**Exposure theorem for outgassing in a wafer carrier**

Ammonium fluorosilicate, (NH₄)₂SiF₆, left on wafers after an etch can release ammonia into the closed carrier that holds them. The exposure of any surface in the carrier is defined here as the time integral of the ammonia number density c(t):

X(t) = ∫₀ᵗ c(s) ds,  X∞ = lim X(t) for t → ∞.

Its unit is number density times time. The theorem states that X∞ = M/(Q + K), where M is the total number of molecules released, Q the purge flow and K the uptake conductance of the walls.

**Premises**

1. The gas is well mixed: c has one value throughout the constant gas volume V at each time.

2. The purge gas enters free of ammonia. Gas leaves at the constant volume flow Q ≥ 0, measured at the temperature and pressure of the carrier, and so removes Qc molecules per unit time.

3. The walls take up Kc molecules per unit time, with constant K ≥ 0, and return none of them. For a wall of area A and uptake velocity v, K = vA. At least one of the two losses acts, so G = Q + K > 0.

4. The wafers release r(t) ≥ 0 molecules per unit time, net of any readsorption on them. The function r is piecewise continuous, and its integral from zero to infinity is the finite number M.

5. No gas-phase reaction makes or consumes ammonia, and c(0) = 0.

**Step 1: the balance**

The carrier gas holds Vc molecules. This number rises by release and falls by purge and uptake:

V dc/dt = r(t) − Qc − Kc = r(t) − Gc.  (1)

Write R(t) = ∫₀ᵗ r(s) ds for the number released up to time t. Integrating (1) from 0 to t, with c(0) = 0, gives

Vc(t) = R(t) − G X(t),

and therefore

X(t) = [R(t) − Vc(t)]/G.  (2)

Equation (2) holds at every time. By premise 4, R(t) → M. The limit of X(t) follows once c(t) → 0 has been proved.

**Step 2: the concentration vanishes at late times**

Define the residence time τ = V/G. Multiplying (1) by e^(t/τ)/V turns its left side and the loss term into one derivative:

d/dt [c e^(t/τ)] = r(t) e^(t/τ)/V.

Integration from 0 to t gives

c(t) = (1/V) ∫₀ᵗ r(s) e^(−(t−s)/τ) ds.  (3)

Since r ≥ 0, also c ≥ 0. Now split the integral at s = t/2. In the first half, t − s ≥ t/2, so the exponential is at most e^(−t/(2τ)). In the second half it is at most 1. Hence

0 ≤ Vc(t) ≤ M e^(−t/(2τ)) + [R(t) − R(t/2)].

The first term tends to zero. In the bracket both R(t) and R(t/2) tend to M, so their difference tends to zero as well. Thus c(t) → 0.

**Step 3: the theorem**

Letting t → ∞ in (2) gives

X∞ = M/G = M/(Q + K).  (4)

Neither V nor the shape of r(t) appears. The release rate may even depend on c, because the proof uses r as the function of time that is realised, together with its total M. Two releases with different kinetics give equal exposures if their totals M are equal.

The cancellation of V can be followed molecule by molecule. By (3), a molecule released at time s contributes e^(−(t−s)/τ)/V to c(t) at later times. Its contribution to the exposure is

(1/V) ∫ₛ^∞ e^(−(t−s)/τ) dt = τ/V = 1/G.

A larger volume dilutes each molecule by the factor by which it lengthens the residence time. The comparison is made at fixed K: if a larger carrier also has a larger wall area, K = vA changes and the exposure changes with it.

**Consequences**

*Exposure still to come.* Subtracting (2) from (4) gives

X∞ − X(t) = [M − R(t) + Vc(t)]/G.  (5)

The numerator counts the molecules not yet released and those still in the gas.

*Division between purge and walls.* The purge carries away Q X∞ = MQ/(Q + K) molecules, and the walls retain K X∞ = MK/(Q + K). The two numbers add up to M.

*Purge needed for half the exposure.* Halving X∞ at fixed M and K requires Q′ + K = 2(Q + K), hence Q′ = 2Q + K. For K > 0 this is more than twice the original flow.

*Walls that return what they take up.* Replace the irreversible uptake of premise 3 by reversible uptake. Let w(t) be the number of molecules held on the walls, with w(0) = 0 and a desorption rate constant b > 0, and let Q > 0. Then

V dc/dt = r − (Q + K)c + bw,  dw/dt = Kc − bw.

For r = 0 this linear system has a matrix with trace −(Q + K)/V − b < 0 and determinant Qb/V > 0. Both eigenvalues therefore have negative real parts, and the response to each released molecule decays exponentially. Splitting the time integral as in Step 2 then shows that c and w tend to zero. Adding the two equations gives

d(Vc + w)/dt = r − Qc,

and integration over all times gives 0 = M − Q X∞, or

X∞ = M/Q.  (6)

Reversible uptake delays the ammonia without reducing the total exposure. The K in the denominator of (4) thus rests on the irreversibility in premise 3.

**What the theorem leaves open: the peak**

The peak concentration does depend on volume and kinetics. Take the release r(t) = Mk e^(−kt), whose integral is M, with k ≠ 1/τ. Equation (3) becomes

c(t) = (Mk/V) [e^(−t/τ) − e^(−kt)]/(k − 1/τ).  (7)

Setting dc/dt = 0 gives (1/τ)e^(−t/τ) = k e^(−kt), so that

t_p = ln(kτ)/(k − 1/τ).

This is the single stationary point of a function that starts at zero, is positive afterwards and returns to zero; it is the maximum. There (1) reduces to Gc = r, and the peak value is

c_p = (Mk/G) e^(−k t_p).  (8)

The volume enters (8) through τ in t_p.

**Numerical illustration: ammonia from ammonium fluorosilicate**

A model carrier holds 25 wafers of diameter d = 300 mm. One face of each bears an assumed σ = 10¹³ formula units of (NH₄)₂SiF₆ per cm². The model assumes that all of it decomposes in the carrier according to

(NH₄)₂SiF₆ → 2 NH₃ + 2 HF + SiF₄

and that all the ammonia enters the gas. Premise 5 excludes its recombination with the hydrogen fluoride. With n_w the number of wafers, the total release is

M = 2 n_w σ πd²/4 = 3.53 × 10¹⁷ molecules.

The purge flow is Q = 100 cm³/s. An assumed uptake velocity v = 0.01 cm/s on an assumed wall area A = 5000 cm² gives K = vA = 50 cm³/s, hence G = 150 cm³/s. Equation (4) yields

X∞ = M/G = 2.36 × 10¹⁵ s/cm³.

To express this as a mole fraction integrated over time, divide by the total number density of an ideal gas, n = p/(k_B T). At p = 10⁵ Pa and T = 295 K, n = 2.46 × 10¹⁹ cm⁻³, and the exposure is 96.0 ppm s, with ppm meaning parts per million by number.

The walls retain K X∞ = 1.18 × 10¹⁷ molecules. Halving the exposure by purge alone requires Q′ = 2Q + K = 250 cm³/s. If the walls returned all the ammonia, (6) would give the larger exposure M/Q = 3.53 × 10¹⁵ s/cm³.

For the time course, assume exponential release with 1/k = 600 s and a gas volume V = 30000 cm³. Then τ = 200 s, and (8) gives a peak of 2.27 × 10¹² cm⁻³ at t_p = 330 s. Doubling V at fixed Q, K and k lowers the peak to 1.75 × 10¹² cm⁻³ and moves it to 487 s, while X∞ keeps its value. In the original volume, (2) and (7) show that 99.6 % of the total exposure has accumulated after 3600 s.

Time t is the horizontal variable in the plot of the accumulated exposure X(t), with M, Q and K held fixed at the values above. The original case has V = 30000 cm³ and 1/k = 600 s; one further curve changes only the volume, to 1.20 × 10⁵ cm³, and the other only the release time 1/k, to 1200 s. Both changes delay the exposure, but all the curves approach the same limit X∞.

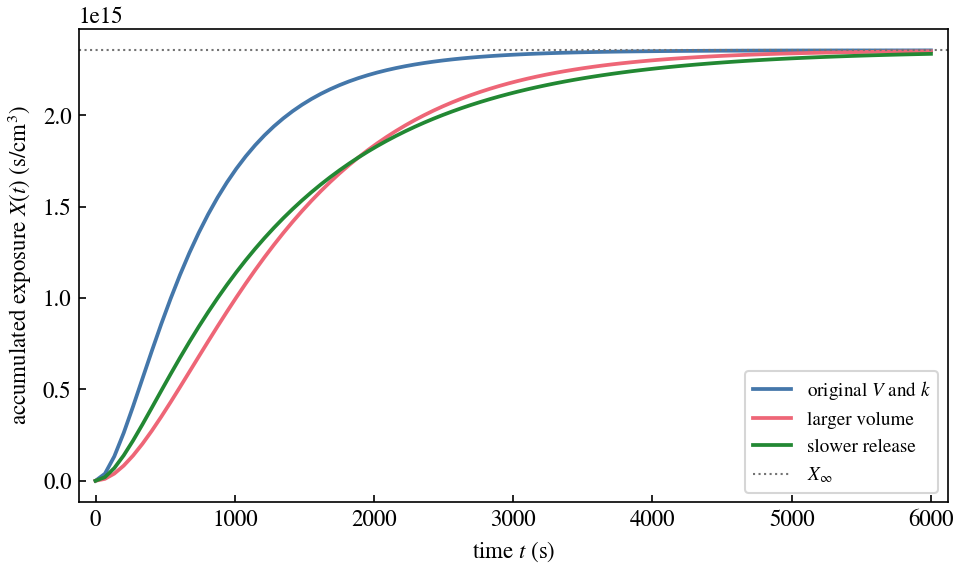

